# Inferring a miniband and its internal field from THz harmonics

## The readings and the question

A GaAs/AlAs superlattice of period $a=$ 8 nm is driven along its growth axis at $\omega/2\pi=$ 0.6 THz. I want three quantities: the field amplitude $F$ inside the superlattice, the miniband width $D$, and the strength $D_2$ of a possible second spatial harmonic of the band.

The data are the coefficients $v_n$ of $\sin n\omega t$ in the mean electron velocity, as calibrated emission with phase information would yield them. I made them for this exercise and rounded them like data.

| Order $n$ | $v_n$ (km/s) | Standard error $\sigma_n$ (km/s) |
|---|---:|---:|
| 1 | 70.2 | 0.5 |
| 3 | 91.5 | 0.5 |
| 5 | 15.1 | 0.2 |
| 7 | 1.0 | 0.1 |

The errors $\sigma_n$ are independent and include rounding. A separate calibration error of 4 % multiplies all four readings by the same factor. I take $a$ and $\omega$ as exact.

## From Bloch acceleration to harmonics

My premises are a single miniband, no collisions, a spatially uniform field, and electrons that start at the band bottom. The electron charge is $-e$ with $e>0$. I choose the field as $F(t)=-F\cos\omega t$, with $F>0$, and set $k(0)=0$. The acceleration theorem gives

$$
\hbar\dot k=-eF(t)=eF\cos\omega t,\qquad
k(t)a=\beta\sin\omega t,\qquad
\beta=\frac{\omega_B}{\omega}=\frac{eFa}{\hbar\omega}.
$$

I first take the band with one spatial harmonic,

$$
E(k)=-\frac D2\cos ka .
$$

Its width is $D$, and its group velocity is

$$
v(t)=\frac1\hbar\frac{dE}{dk}
=\frac{Da}{2\hbar}\sin(\beta\sin\omega t).
$$

The Jacobi–Anger expansion $\sin(\beta\sin\tau)=2\sum_{j\ge0}J_{2j+1}(\beta)\sin[(2j+1)\tau]$ then gives

$$
v(t)=\frac{Da}{\hbar}\sum_{j=0}^{\infty}J_{2j+1}(\beta)\sin[(2j+1)\omega t],
\qquad v_n=\frac{Da}{\hbar}J_n(\beta)\quad(n\ \text{odd}).
$$

So $\beta$ sets the pattern of the harmonics and $D$ sets their common scale.

## Where the spectrum ends

The Fourier integral for $J_n(\beta)$ contains the phase $\beta\sin\tau-n\tau$. It is stationary where $\beta\cos\tau=n$, which has a real solution for $n\le\beta$. There the instantaneous Bloch frequency $\omega_B\cos\tau$ equals $n\omega$.

For $n>\beta$ I set $z=\beta/n$ and $s=\sqrt{1-z^2}$. Kapteyn's inequality states

$$
|J_n(\beta)|\le q(z)^n,\qquad q(z)=\frac{z e^s}{1+s},\qquad 0<z<1.
$$

Since $d\ln q/dz=s/z>0$ and $q(1)=1$, the base obeys $q<1$. At fixed $n/\beta>1$ the amplitudes therefore fall at least exponentially with $n$. For large $\beta$ the cutoff order is about $\beta=\omega_B/\omega$, which is linear in the field.

For a band $E=-\frac12\sum_{m=1}^{n_{\max}}D_m\cos mka$, the same steps give

$$
v_n=\frac a\hbar\sum_{m=1}^{n_{\max}}mD_mJ_n(m\beta),\qquad n\ \text{odd}.
$$

The highest spatial harmonic moves the cutoff to about $n_{\max}\beta$. This makes the seventh reading useful for finding $D_2$.

## Getting the field without knowing the width

I need a relation between odd orders, because the data contain no even ones. The Bessel recurrence gives

$$
J_1+J_3=\frac4\beta J_2,\qquad
J_3+J_5=\frac8\beta J_4,\qquad
J_2+J_4=\frac6\beta J_3.
$$

I solve the first two for $J_2$ and $J_4$ and insert them in the third:

$$
\frac\beta4(J_1+J_3)+\frac\beta8(J_3+J_5)=\frac6\beta J_3 .
$$

Multiplication by $8\beta$ gives $\beta^2(2J_1+3J_3+J_5)=48J_3$. The common factor $Da/\hbar$ cancels when I replace each $J_n$ by $v_n$:

$$
\boxed{\beta^2=\frac{48v_3}{Q},\qquad Q=2v_1+3v_3+v_5.}
$$

The readings yield $\beta=$ 3.196. The internal field follows as

$$
F=\frac{\beta\hbar\omega}{ea},
$$

which is 9.913 kV/cm.

With $\beta$ known, I take the width from the third harmonic, the largest reading:

$$
\boxed{D=\frac{\hbar v_3}{aJ_3(\beta)}.}
$$

This gives $D=$ 21.99 meV.

## How the reading errors carry through

I work to first order in the errors. Differentiating $\ln\beta=\frac12(\ln48+\ln v_3-\ln Q)$ gives $\delta\ln\beta=\sum_iB_i\,\delta v_i$, with $i=1,3,5$ and

$$
B_1=-\frac1Q,\qquad
B_3=\frac12\left(\frac1{v_3}-\frac3Q\right),\qquad
B_5=-\frac1{2Q}.
$$

For independent errors,

$$
\sigma_\beta=\beta\left(\sum_iB_i^2\sigma_i^2\right)^{1/2},
$$

so $\sigma_\beta=$ 0.005. Since $F$ is proportional to $\beta$, its standard error is 0.015 kV/cm.

The width needs more care, because $v_3$ enters it twice: directly, and through $\beta$. I define the logarithmic slope

$$
\kappa_n=\frac{\beta J_n'(\beta)}{J_n(\beta)}
=\frac{\beta[J_{n-1}(\beta)-J_{n+1}(\beta)]}{2J_n(\beta)} .
$$

Then $\delta\ln D=\delta v_3/v_3-\kappa_3\,\delta\ln\beta=\sum_iG_i\,\delta v_i$, where

$$
G_1=-\kappa_3B_1,\qquad
G_3=\frac1{v_3}-\kappa_3B_3,\qquad
G_5=-\kappa_3B_5.
$$

The reading errors contribute

$$
\sigma_D=D\left(\sum_iG_i^2\sigma_i^2\right)^{1/2},
$$

or 0.096 meV. Had I treated $v_3$ and $\beta$ as independent, I would have obtained 0.131 meV. The correct value is smaller because $\kappa_3$ and $B_3$ are positive: a high $v_3$ also raises $\beta$ and hence $J_3(\beta)$, which offsets part of the rise in $D$.

The calibration error behaves differently. If every reading changes by the same relative amount $\epsilon$, then

$$
\delta\ln\beta=\epsilon\sum_iB_iv_i=0,\qquad
\delta\ln D=\epsilon\sum_iG_iv_i=\epsilon .
$$

It leaves the field untouched and passes in full to the width. Adding it in quadrature to the independent reading errors gives a total standard error of 0.88 meV for $D$.

The same separation applies to a symmetric spread of initial wave vectors $k_0$. Averaging $\sin(k_0a+\beta\sin\omega t)$ gives $\langle\cos k_0a\rangle\sin(\beta\sin\omega t)$. When this average is nonzero, the harmonic ratios still give $\beta$, while the amplitudes give the product $D\langle\cos k_0a\rangle$. My premise $k_0=0$ sets the average to one.

## Does one spatial harmonic suffice?

I put the inferred $\beta$ and $D$ back into $v_n=(Da/\hbar)J_n(\beta)$:

| Order $n$ | Reading (km/s) | Fitted model (km/s) |
|---|---:|---:|
| 1 | 70.2 | 70.27 |
| 3 | 91.5 | 91.50 |
| 5 | 15.1 | 14.95 |
| 7 | 1.0 | 1.02 |

The third entry agrees by construction. The first and fifth are not two independent checks: the relation used for $\beta$ forces their residuals $r_n=v_n-(Da/\hbar)J_n(\beta)$ to satisfy $2r_1+r_5=0$. Both lie within their reading errors. The seventh reading did not enter the fit, and it also agrees within its error.

The velocity amplitudes $v_n=(Da/\hbar)J_n(\beta)$ are plotted against $\beta$, with the width held at the inferred $D=$ 21.99 meV and the period at $a=$ 8 nm; the four readings are placed at the inferred $\beta=$ 3.196. There the first harmonic is falling and the third is rising and already larger, so their ratio is sensitive to the field. The seventh is still close to zero, because its order lies well beyond $\beta$.

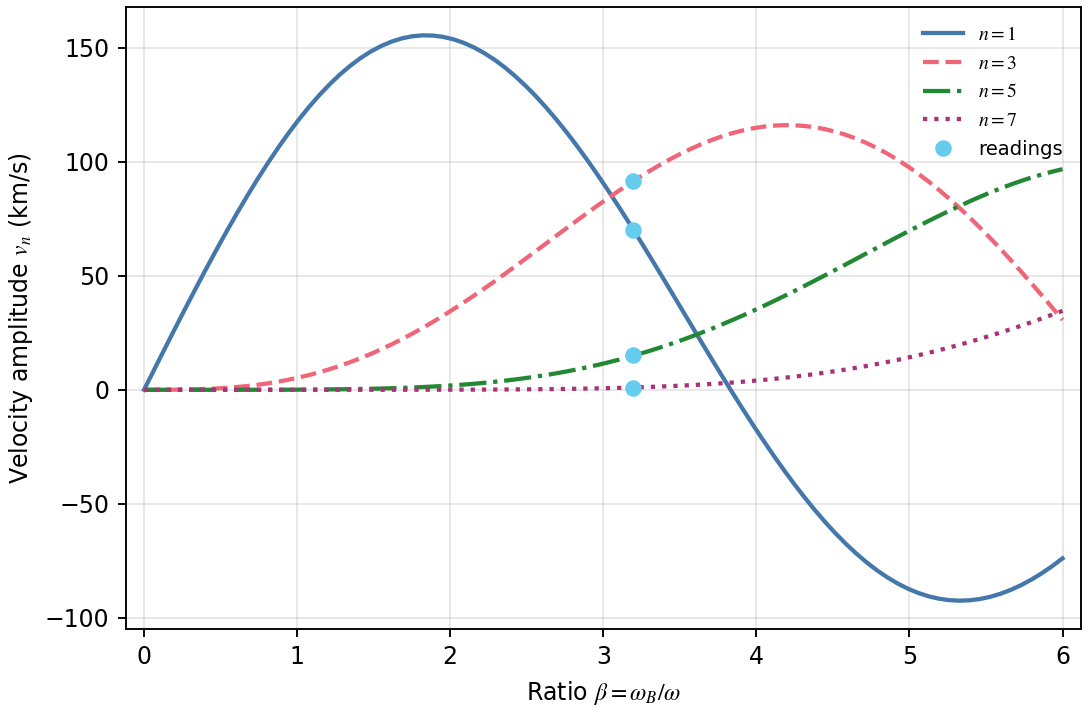

To turn that agreement into a value for $D_2$, I add $-(D_2/2)\cos2ka$ to the band. This changes each reading by

$$
\delta v_n=\frac{2aD_2}{\hbar}J_n(2\beta).
$$

The change in $v_7$ is not the whole effect, since the changes in $v_1$, $v_3$ and $v_5$ also shift the fitted $\beta$ and $D$. Let $u_7=(Da/\hbar)J_7(\beta)$ be the fitted seventh amplitude. The residual $r_7=v_7-u_7$ responds as $\delta r_7=\sum_iH_i\,\delta v_i$, now with $i=1,3,5,7$ and

$$
H_7=1,\qquad H_i=-u_7(G_i+\kappa_7B_i)\quad(i=1,3,5).
$$

Without $D_2$ and without errors the residual vanishes. To first order in $D_2$, therefore,

$$
\boxed{D_2=\frac{\hbar r_7}{2aS},\qquad
S=\sum_{i=1,3,5,7}H_iJ_i(2\beta).}
$$

The reading errors give

$$
\sigma_{D_2}=\frac{\hbar}{2a|S|}
\left(\sum_{i=1,3,5,7}H_i^2\sigma_i^2\right)^{1/2}.
$$

I find $D_2=$ -0.005 meV with a standard error of 0.025 meV, which is consistent with zero. The reason for this sensitivity is the cutoff. Order 7 lies well beyond $\beta$, but less than one order beyond $2\beta=$ 6.39. The ratio $J_7(2\beta)/J_7(\beta)$ is 44, so a weak second harmonic of the band shows up strongly there.

## Inferred parameters

| Quantity | Value | Standard error |
|---|---:|---:|
| $\beta=\omega_B/\omega$ | 3.196 | 0.005 |
| $F$ (kV/cm) | 9.913 | 0.015 |
| $D$ (meV), including calibration | 22.0 | 0.9 |
| $D_2$ (meV), reading errors | -0.005 | 0.025 |

The inferred $\beta$ exceeds $\pi$ by more than five of its standard errors. Since $ka$ reaches $\beta$ in each positive half-cycle and $-\beta$ in each negative one, the electron crosses the miniband zone boundary once before and once after every extremum of $k(t)$. At each crossing $\sin ka$ changes sign and the velocity reverses, while the driving force reverses at the extremum between the two crossings.